The Feynman–Gell-Mann equation: Dirac theory with one two-component spinor

For a particle of nonzero mass, the four first-order Dirac equations are equivalent to two second-order equations for a spinor of one chirality. This page derives those equations, the map back to the Dirac spinor and the conserved scalar product, and applies them to an electron in a uniform magnetic field.

1. Premises and conventions

We set ħ = c = 1 until the numerical illustration. The metric is η = diag(1, −1, −1, −1). Greek indices run from 0 to 3, Latin indices from 1 to 3, and repeated indices are summed. Subscripts x, y, z label Cartesian components of three-vectors.

Premise 1. The particle has mass m > 0 and charge q. It moves in a prescribed, real, smooth potential A^μ = (φ, A), with fields E = −∇φ − ∂A/∂t and B = ∇ × A. The kinetic four-momentum π^μ = (π⁰, π) has the components

π⁰ = i∂/∂t − qφ,   π = −i∇ − qA,

so that π^μπ_μ = (π⁰)² − π·π.

Premise 2. The wave function is a smooth four-component spinor ψ that obeys the minimally coupled Dirac equation

(D − m)ψ = 0,   D = γ^μπ_μ = γ⁰π⁰ − γ·π.   (1)

Premise 3. Wherever we integrate over space, the spinors decay fast enough, or are periodic, so that the integrals converge and surface terms vanish. The components of π are then Hermitian.

The Pauli matrices satisfy

σ^j σ^k = δ^jk + iε^jkl σ^l,   (2)

where ε^jkl is antisymmetric with ε¹²³ = 1. We use the chiral representation, written row by row in 2 × 2 blocks:

γ⁰ = [[0, 1], [1, 0]],   γ^j = [[0, σ^j], [−σ^j, 0]].

Block multiplication with (2) gives γ^μγ^ν + γ^νγ^μ = 2η^μν and γ⁵ = iγ⁰γ¹γ²γ³ = [[−1, 0], [0, 1]]. We write ψ as the column (ψ_L, ψ_R). The upper two-spinor is left-handed (γ⁵ = −1) and the lower one is right-handed (γ⁵ = +1).

2. The Dirac equation in chiral blocks

Define the 2 × 2 operators

P₊ = π⁰ + σ·π,   P₋ = π⁰ − σ·π.

Then D = [[0, P₋], [P₊, 0]], and (1) becomes the pair

P₋ψ_R = mψ_L,   P₊ψ_L = mψ_R.   (3)

Since m ≠ 0, the first equation gives ψ_L = P₋ψ_R/m. Inserting this into the second removes ψ_L. Eliminating ψ_R in the same way gives the companion equation:

(P₊P₋ − m²)ψ_R = 0,   (P₋P₊ − m²)ψ_L = 0.   (4)

3. Evaluating the operator products

To multiply out P₊P₋ we need the commutators of the kinetic momenta. When a commutator acts on a function, the terms that differentiate the function cancel and the derivatives of the potentials remain:

[π^j, π^k] = iq(∂A^k/∂x^j − ∂A^j/∂x^k) = iqε^jkl B^l,

[π⁰, π^j] = −iq(∂A^j/∂t + ∂φ/∂x^j) = iqE^j.   (5)

The first line is equivalent to π × π = iqB. Combining it with (2),

(σ·π)² = π·π + iσ·(π × π) = π·π − qσ·B.   (6)

The second line gives [π⁰, σ·π] = iqσ·E. Keeping the order of the factors,

P₊P₋ = (π⁰)² − (σ·π)² − [π⁰, σ·π] = π^μπ_μ + qσ·(B − iE),

P₋P₊ = (π⁰)² − (σ·π)² + [π⁰, σ·π] = π^μπ_μ + qσ·(B + iE).   (7)

Insert (7) into (4) and call the remaining two-spinor χ. The result is the Feynman–Gell-Mann equation

[π^μπ_μ − m² + qσ·(B ∓ iE)]χ = 0,   (8)

with the upper sign for χ = ψ_R and the lower sign for χ = ψ_L.

Both signs are contained in one covariant equation. Define F_μν = ∂_μA_ν − ∂_νA_μ and σ^μν = (i/2)[γ^μ, γ^ν], so that (5) reads [π_μ, π_ν] = −iqF_μν. Splitting γ^μγ^ν into its symmetric and antisymmetric parts gives

D² = π^μπ_μ + (1/4)[γ^μ, γ^ν][π_μ, π_ν] = π^μπ_μ − (q/2)σ^μν F_μν.

The block form of D gives D² = [[P₋P₊, 0], [0, P₊P₋]]. The two versions of (8) are therefore the two diagonal blocks of (D² − m²)ψ = 0.

4. The one-to-one correspondence

We have shown that each Dirac solution yields a solution of (8). For the converse, take a right-handed χ, embed it as the four-spinor X = (0, χ), and define

ψ = (1 + D/m)X = (P₋χ/m, χ).   (9)

Because m is a constant, it commutes with D, and

(D − m)ψ = (D² − m²)X/m = (0, (P₊P₋ − m²)χ/m).

Thus ψ solves the Dirac equation whenever χ solves (8) with the upper sign.

The linear maps χ → ψ and ψ → ψ_R are inverse to each other. Starting from χ, the lower block of (9) returns χ. Starting from a Dirac solution and setting χ = ψ_R, the upper block of (9) is P₋ψ_R/m, which equals ψ_L by (3). The solutions of (8) for one chirality are therefore in one-to-one correspondence with the Dirac solutions. For the left-handed choice, the same argument applies with X = (χ, 0) and ψ = (χ, P₊χ/m).

The initial data correspond as well. Equation (8) is of second order in time, so its data are χ and π⁰χ at one instant: four complex functions of position, as for ψ. Equation (9) converts them into ψ, and π⁰χ = mψ_L + σ·πψ_R converts them back.

The premise m ≠ 0 is needed. At m = 0 the two equations (3) decouple, and ψ_R no longer determines ψ_L.

5. The conserved scalar product

From here on χ is right-handed. Inserting (9) into the Dirac scalar product ∫ψ₁†ψ₂ d³x gives

⟨χ₁, χ₂⟩ = ∫[χ₁†χ₂ + (P₋χ₁)†(P₋χ₂)/m²] d³x.   (10)

For χ₁ = χ₂ the integrand is a sum of squared moduli that includes χ†χ. The product (10) is therefore positive definite.

To prove that it is conserved, note that the real potential φ cancels in the identity

i ∂(f†h)/∂t = f†(π⁰h) − (π⁰f)†h,   (11)

which holds for any two spinors f and h. Next, rearrange (3) as

π⁰ψ = Kψ,   K = [[−σ·π, m], [m, σ·π]].

The operator K is Hermitian by Premise 3. Hence

i d⟨χ₁, χ₂⟩/dt = ∫[ψ₁†Kψ₂ − (Kψ₁)†ψ₂] d³x = 0.

Equation (8) has the form of a Klein–Gordon equation with an added spin term, so we can also build from χ the Klein–Gordon form

Q = ∫[χ†(π⁰χ) + (π⁰χ)†χ] d³x.   (12)

This form is indefinite: the initial data π⁰χ = ±mχ give Q = ±2m∫χ†χ d³x. To find its time derivative, apply (11) to both terms. The products (π⁰χ)†(π⁰χ) cancel, leaving

i dQ/dt = ∫[χ†(π⁰)²χ − ((π⁰)²χ)†χ] d³x.

By (8), (π⁰)²χ = (π·π + m² − qσ·B + iqσ·E)χ. The first three terms are Hermitian and drop out of the difference. The last is anti-Hermitian and contributes twice:

dQ/dt = 2q∫χ†(σ·E)χ d³x.   (13)

The indefinite form Q is thus conserved when E = 0, while an electric field can change it. The product (10) is positive and conserved in every field allowed by the premises, so we use it to normalize states.

6. Electron in a uniform magnetic field

Take q = −e with e > 0, and a field of magnitude B along +z, described by φ = 0 and A = (0, Bx, 0). Impose periodic boundary conditions in y and z. Since the potential depends on x alone, we can separate

χ = exp(−iWt + iκy + ikz) u(x) ξ_s,

where W is the energy, κ and k are wave numbers, and ξ_s is a constant spinor with σ_z ξ_s = sξ_s, s = ±1.

Now π_y = κ + eBx, and (5) gives [π_x, π_y] = −ieB. The operator a = (π_x − iπ_y)/√(2eB) therefore satisfies

[a, a†] = 1,   π_x² + π_y² = eB(2a†a + 1).

These are the relations of a harmonic oscillator, so a†a has the eigenvalues n = 0, 1, 2, …. The lowest state obeys au = 0 and is the Gaussian u ∝ exp[−(x − x₀)²/(2ℓ²)], with x₀ = −κ/(eB) and ℓ = 1/√(eB). We denote the states by |n, s⟩, with ∫χ†χ d³x = 1 and phases fixed by a†|n, s⟩ = √(n + 1)|n + 1, s⟩.

The spin term in (8) equals −eBs, so the equation reduces to W² − k² − eB(2n + 1) − m² − eBs = 0. Its solutions are

W = ±√(m² + k² + 2eBN),   N = n + (1 + s)/2.   (14)

For given κ, k and sign of W, the level N = 0 has the single state |0, −1⟩. Each level N ≥ 1 has the two states |N, −1⟩ and |N − 1, +1⟩. By Section 4 these are also the energies and multiplicities of the Dirac equation.

To first order in (k² + 2eBN)/m², the positive root is

W ≈ m + k²/(2m) + (eB/m)(n + 1/2) + eBs/(2m).

Defining the g factor by writing the last term as g(e/2m)Bs/2 gives g = 2.

The field, measured by eB/m², runs from 0 to 1 in the figure, which compares the positive root of (14) at k = 0 with its first-order form W ≈ m + NeB/m for N = 0, 1, 2. The level N = 0 stays at W = m in every field, because the spin term cancels the zero-point term of the oscillator. The higher levels follow the straight first-order lines only while 2eBN/m² is small, and fall increasingly below them as the field grows.

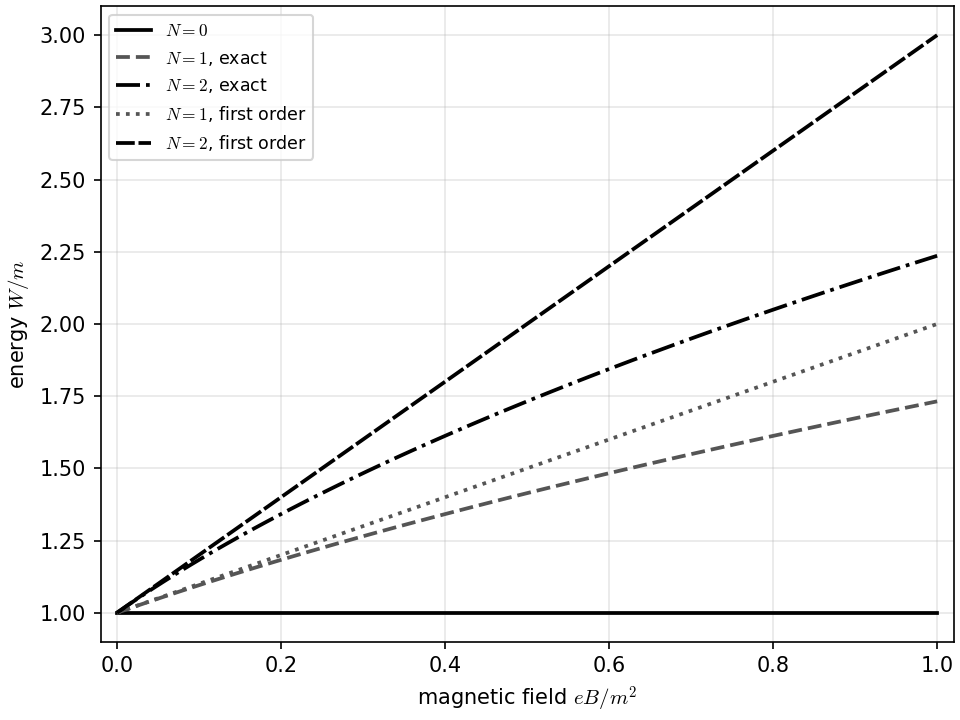

To construct one Dirac spinor in full, take k = 0 and χ = |0, +1⟩, so that N = 1 and W² = m² + 2eB. In the spin basis s = +1, −1,

σ·π = √(2eB) [[0, a], [a†, 0]],

and (9) gives

ψ_R = |0, +1⟩,   ψ_L = (W|0, +1⟩ − √(2eB)|1, −1⟩)/m.   (15)

The two kets are orthonormal, so (10) and (12) give

⟨χ, χ⟩ = 1 + (W² + 2eB)/m² = 2W²/m²,   Q = 2W.

The norm is positive for both signs of the energy, whereas Q takes the sign of W. Although χ has a definite σ_z, the Dirac spinor (15) contains a part with reversed spin. Its probability is

w = (2eB/m²)/(2W²/m²) = eB/W².   (16)

7. Numerical illustration at 10 T

Restore ħ and c in SI units, and define the cyclotron frequency ω_c = eB/m and the dimensionless field b = ħω_c/(mc²). For an electron, with mc² = 511.0 keV, in a field B = 10 T:

ℓ = √(ħ/(eB)) = 8.11 nm,
ħω_c = 1.158 meV,
b = 2.27 × 10⁻⁹.

At k = 0, equation (14) puts the positive-energy level N = 0 at mc² and the level N = 1 at W = mc²√(1 + 2b). Their separation is

W − mc² = 2ħω_c/(1 + √(1 + 2b)) = 1.158 meV.

Subtracting the first-order value ħω_c leaves the relativistic shift

W − mc² − ħω_c = −2mc²b²/(1 + √(1 + 2b))² = −1.31 × 10⁻¹² eV.

In the N = 1 state (15), generated from the single two-spinor |0, +1⟩, the probability (16) of the reversed spin is w = b/(1 + 2b) = 2.27 × 10⁻⁹.